# Effective Fermi level of a compensating donor in Mg-doped GaN grown under ultraviolet light

**Question.** Ultraviolet light during growth splits the Fermi level into $E_{Fn}$ for electrons and $E_{Fp}$ for holes. A native donor that compensates the Mg acceptors exchanges carriers with both bands. I want the single level that fixes its charge state, and from it the density of charged donors.

## Premises and notation

I count energies from the valence-band edge, so $E_v=0$ and $E_c=E_g$. Electrons, holes and lattice share one temperature $T$.

1. Both bands are non-degenerate:
$$n=N_c\,e^{-(E_g-E_{Fn})/kT},\qquad p=N_v\,e^{-E_{Fp}/kT}.$$
In the dark $E_{Fn}=E_{Fp}=E_{F0}$, with densities $n_0$ and $p_0$, and $n_0p_0=n_i^2=N_cN_v e^{-E_g/kT}$.
2. The donor is dilute and immobile on the scale considered, and the layer is uniform. Its charge states are $0,+1,\dots,+m$, with densities $N_0,N_1,\dots,N_m$.
3. Charge states change by one electron at a time, through capture from a band or thermal emission to a band. The light creates electron-hole pairs across the gap and drives no optical transition at the defect.
4. The lattice reservoir (surface and gas phase) exchanges defects with the layer in the neutral state alone. It supplies them at a rate $g$ per volume and removes them at a rate $\kappa N_0$. Light changes neither $g$ nor $\kappa$.
5. The capture coefficients depend on $T$ and not on the light.

I label by $j$ the transition between $+j$ and $+(j-1)$. The state $+(j-1)$ holds one electron more. The transition level $E_j$ is defined by the equilibrium ratio

$$\left.\frac{N_{j-1}}{N_j}\right|_{\rm eq}=e^{(E_F-E_j)/kT}.$$

With this convention the statistical weights of the two states sit inside $E_j$, and no separate degeneracy factor appears below.

## Step 1: emission rates from detailed balance

For transition $j$ there are four processes:

- $+j$ captures an electron from the conduction band, at the rate $c_{n,j}\,n\,N_j$;
- $+(j-1)$ emits an electron to the conduction band, at the rate $e_{n,j}N_{j-1}$;
- $+(j-1)$ captures a hole from the valence band, at the rate $c_{p,j}\,p\,N_{j-1}$;
- $+j$ emits a hole to the valence band, at the rate $e_{p,j}N_j$.

The first and fourth add an electron to the defect. The second and third remove one.

In equilibrium each process balances its own reverse. For the conduction band this gives

$$e_{n,j}=c_{n,j}\,n\left.\frac{N_j}{N_{j-1}}\right|_{\rm eq}
=c_{n,j}N_c e^{-(E_g-E_F)/kT}e^{(E_j-E_F)/kT}=c_{n,j}\,\bar n_j,$$

$$\bar n_j=N_c\,e^{-(E_g-E_j)/kT}.$$

For the valence band it gives

$$e_{p,j}=c_{p,j}\,p\left.\frac{N_{j-1}}{N_j}\right|_{\rm eq}
=c_{p,j}N_v e^{-E_F/kT}e^{(E_F-E_j)/kT}=c_{p,j}\,\bar p_j,\qquad
\bar p_j=N_v\,e^{-E_j/kT}.$$

The Fermi level has dropped out of both. The emission coefficients are therefore functions of $T$, and by premise 5 I may keep them under light. The product is $\bar n_j\bar p_j=n_i^2$ for every $j$.

## Step 2: the steady state has no net flux through any transition

The net flux from $+j$ to $+(j-1)$ is

$$J_j=(c_{n,j}n+c_{p,j}\bar p_j)N_j-(c_{n,j}\bar n_j+c_{p,j}p)N_{j-1}.$$

The rate equations of the chain are

$$\dot N_m=-J_m,\qquad \dot N_j=J_{j+1}-J_j\quad(1\le j<m),\qquad \dot N_0=J_1+g-\kappa N_0.$$

I set the time derivatives to zero and start at the highest charge. The first equation gives $J_m=0$. The second then gives $J_{m-1}=0$, and so on down to $J_1=0$. The last equation leaves

$$N_0=\frac{g}{\kappa}.$$

By premise 4 this value is the same in the dark and under light. This is the sense in which the reservoir fixes the neutral state.

From $J_j=0$ the ratio of adjacent charge states is

$$r_j\equiv\frac{N_{j-1}}{N_j}=\frac{c_{n,j}\,n+c_{p,j}\,\bar p_j}{c_{n,j}\,\bar n_j+c_{p,j}\,p}.$$

A vanishing $J_j$ does not mean that each band is separately in balance with the defect. Electrons may still flow from the conduction band through the defect to the valence band. That is recombination, and it leaves the charge-state densities constant.

## Step 3: the ratio is a mediant

Premise 1 and the definitions of $\bar n_j$ and $\bar p_j$ give

$$\frac{n}{\bar n_j}=e^{(E_{Fn}-E_j)/kT},\qquad \frac{\bar p_j}{p}=e^{(E_{Fp}-E_j)/kT}.$$

The first is the charge-state ratio the defect would have if it obeyed $E_{Fn}$. The second is the ratio it would have if it obeyed $E_{Fp}$. In $r_j$ the numerators of these two fractions are added, and so are the denominators, after scaling by $c_{n,j}$ and $c_{p,j}$. With the weight

$$w_j=\frac{c_{n,j}\bar n_j}{c_{n,j}\bar n_j+c_{p,j}p},\qquad 0<w_j<1,$$

this reads

$$r_j=w_j\,e^{(E_{Fn}-E_j)/kT}+(1-w_j)\,e^{(E_{Fp}-E_j)/kT}.$$

I now define the effective level $E_j^*$ by giving $r_j$ its equilibrium form, $r_j=e^{(E_j^*-E_j)/kT}$. The factor $e^{-E_j/kT}$ cancels:

$$e^{E_j^*/kT}=w_j\,e^{E_{Fn}/kT}+(1-w_j)\,e^{E_{Fp}/kT}.$$

The right side is a weighted mean with positive weights, and the exponential is increasing. For $E_{Fn}>E_{Fp}$ it follows that

$$\boxed{E_{Fp}<E_j^*<E_{Fn}.}$$

If $c_{p,j}\to0$ at fixed $c_{n,j}$, then $w_j\to1$ and $E_j^*\to E_{Fn}$. If $c_{n,j}\to0$ at fixed $c_{p,j}$, then $E_j^*\to E_{Fp}$.

The weight contains $\bar n_j$ and the capture coefficients of transition $j$. Two transitions of the same defect can therefore have different effective levels in the same layer.

For p-type material I prefer to measure from $E_{Fp}$. Since $e^{(E_{Fn}-E_{Fp})/kT}=np/n_i^2$,

$$E_j^*=E_{Fp}+kT\ln B_j,\qquad B_j=1+w_j\left(\frac{np}{n_i^2}-1\right).$$

A small weight can still give a large shift, because it multiplies the exponential of the splitting.

## Step 4: density of the charged compensator

The definition of $r_j$ gives $N_j=N_{j-1}/r_j$. I apply it $m$ times, starting from the neutral state:

$$N_m=N_0\prod_{j=1}^m\frac1{r_j}
=N_0\exp\!\left[\frac{1}{kT}\sum_{j=1}^m(E_j-E_j^*)\right].$$

For the density of the state $+m$, the one level that replaces $E_F$ is thus the arithmetic mean of the $E_j^*$. Each term lies between $E_{Fp}$ and $E_{Fn}$, so the mean does too.

In the dark the ratio is $r_j^{(0)}=e^{(E_{F0}-E_j)/kT}=\bar p_j/p_0$. As $N_0$ is common to both cases, the scaling factor is

$$\boxed{S_m\equiv\frac{N_m}{N_m^{(0)}}=\prod_{j=1}^m\frac{r_j^{(0)}}{r_j}.}$$

The direction of the quotient matters. Each step towards a higher positive charge removes an electron, so the dark ratio stands on top. For a compensating acceptor the same flux argument runs from the neutral state towards negative charge, and each step adds an electron. Its density is $N_0\prod r_j$, and its factor is $\prod r_j/r_j^{(0)}$.

To see what drives $S_m$, I insert $r_j=(\bar p_j/p)B_j$, which is the result of step 3 in terms of densities:

$$S_m=\left(\frac{p}{p_0}\right)^m\prod_{j=1}^m\frac1{B_j}.$$

The first factor is the response to the hole density. The product is the reduction due to the splitting. The bounds on $E_j^*$ carry over, and for $np>n_i^2$

$$\left(\frac{n_0}{n}\right)^m<S_m<\left(\frac{p}{p_0}\right)^m.$$

Next I ask how many electrons are needed for an effect. With $\gamma_j=c_{n,j}/c_{p,j}$,

$$r_j=\frac{b_j}{a_j+p},\qquad a_j=\gamma_j\bar n_j,\qquad b_j=\gamma_jn+\bar p_j.$$

At fixed $p$ the ratio is twice its value for $n=0$ when $n=\bar p_j/\gamma_j$. For equal $\gamma_j$ this density falls as $E_j$ rises, so a level higher in the gap responds at a lower electron density.

## Step 5: closing the problem with charge neutrality

The hole density is not free, because the donors themselves help to set it. I take $m=2$ and a density $N_A$ of Mg acceptors that are all ionised, both in the dark and under light. With no other charge present,

$$p+N_1+2N_2=N_A+n.$$

The dark layer fixes $N_0$. There $1/r_j^{(0)}=p_0/\bar p_j$, so

$$N_0=\frac{N_A+n_0-p_0}{p_0/\bar p_1+2p_0^2/(\bar p_1\bar p_2)}.$$

Under light I insert $N_1=N_0(a_1+p)/b_1$ and $N_2=N_1(a_2+p)/b_2$. For a given electron density $n$ the coefficients $a_j$ and $b_j$ are fixed, and neutrality becomes the quadratic $\mathcal A p^2+\mathcal B p-\mathcal C=0$ with

$$\mathcal A=\frac{2N_0}{b_1b_2},\qquad
\mathcal B=1+\frac{N_0}{b_1}+\frac{2N_0(a_1+a_2)}{b_1b_2},$$

$$\mathcal C=N_A+n-\frac{N_0a_1}{b_1}-\frac{2N_0a_1a_2}{b_1b_2}.$$

$\mathcal A$ and $\mathcal B$ are positive. If $\mathcal C>0$ as well, the product of the roots is negative, so there is one positive root:

$$p=\frac{2\mathcal C}{\mathcal B+\sqrt{\mathcal B^2+4\mathcal A\mathcal C}}.$$

## Numerical illustration

I take a growth temperature of 1300 K and an acceptor density $N_A=$ 10¹⁹ cm$^{-3}$. The dark layer is specified by $p_0=$ 5 × 10¹⁸ cm$^{-3}$ at that temperature. The lamp is set so that it sustains $n=$ 10¹⁴ cm$^{-3}$.

The gap of wurtzite GaN is 3.44 eV at 300 K (compiled value, Wing 2021). My model assumes that this value also holds at the growth temperature. It further assumes $N_c=$ 2 × 10¹⁹ cm$^{-3}$ and $N_v=$ 4 × 10²⁰ cm$^{-3}$. The compensator is a model donor with $m=2$, whose levels $E_j$ and capture ratios $\gamma_j$ are assumed parameters, listed in the first two rows of the table.

The thermal energy is $kT=$ 0.112 eV, and the dark electron density is $n_0=$ 7.38 × 10⁷ cm$^{-3}$. The dark neutrality condition gives $N_0=$ 6.29 × 10⁹ cm$^{-3}$. Here $\mathcal C$ is positive, and the quadratic yields

$$p=\ \text{9.21 × 10¹⁸}\ \text{cm}^{-3}.$$

The ratio $p/N_v$ is 0.023, below one twentieth, in keeping with premise 1. The quasi-Fermi levels are $E_{Fp}=$ 0.422 eV and $E_{Fn}=$ 2.07 eV.

| Quantity | $j=1$ (+1/0) | $j=2$ (+2/+1) |
|---|---|---|
| $E_j$ (eV), assumed | 1.8 | 1.4 |
| $\gamma_j$, assumed | 5 | 10 |
| $\bar p_j/\gamma_j$ (cm$^{-3}$) | 8.41 × 10¹² | 1.49 × 10¹⁴ |
| $r_j^{(0)}$, dark | 8.41 × 10⁻⁶ | 2.99 × 10⁻⁴ |
| $r_j$, light | 5.88 × 10⁻⁵ | 2.71 × 10⁻⁴ |
| $w_j$ | 4.76 × 10⁻⁶ | 2.68 × 10⁻⁷ |
| $B_j$ | 12.9 | 1.67 |
| $E_j^*$ (eV) | 0.709 | 0.480 |

Both effective levels lie between the quasi-Fermi levels, and they differ from each other. The electron density exceeds $\bar p_1/\gamma_1$ but not $\bar p_2/\gamma_2$, and the first transition has the larger $B_j$.

The density of doubly charged donors goes from 2.50 × 10¹⁸ cm$^{-3}$ in the dark to 3.94 × 10¹⁷ cm$^{-3}$ under light:

$$S_2=\left(\frac{p}{p_0}\right)^2\frac{1}{B_1B_2}=\ \text{0.158}.$$

With the hole density frozen at $p_0$, the same electron density would have given a factor of 0.0465. The self-consistent factor is larger because fewer charged donors mean more holes, and more holes favour the positive charge states. Even so, the hole density in this model layer rises by a factor of 1.84 over its dark value at the growth temperature.

The self-consistent factor $S_2$ is compared here with the factor for a hole density frozen at $p_0$, both as functions of the electron density $n$ that the lamp sustains. The temperature is held at 1300 K, $N_A$ at 10¹⁹ cm$^{-3}$ and $p_0$ at 5 × 10¹⁸ cm$^{-3}$, with the donor parameters of the table. Both factors start close to one and fall as $n$ rises, but the self-consistent one falls less, and the ratio between the two grows with $n$.

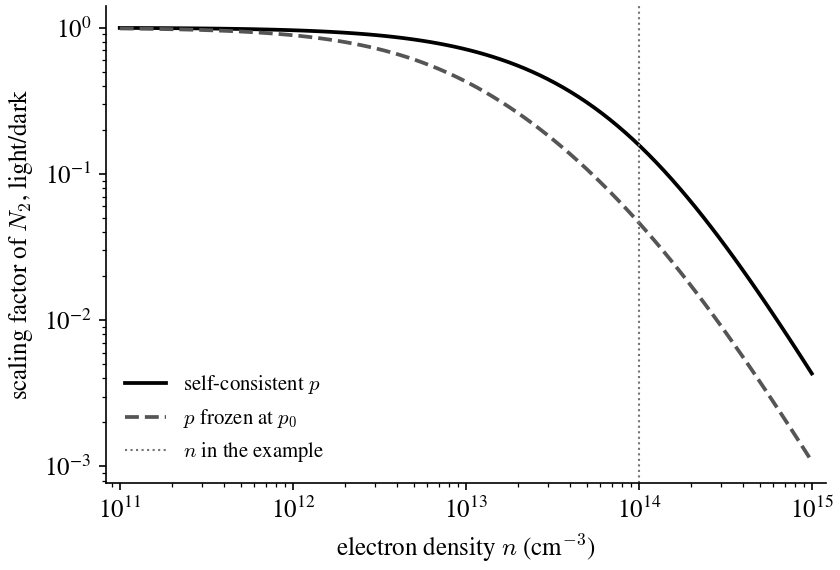

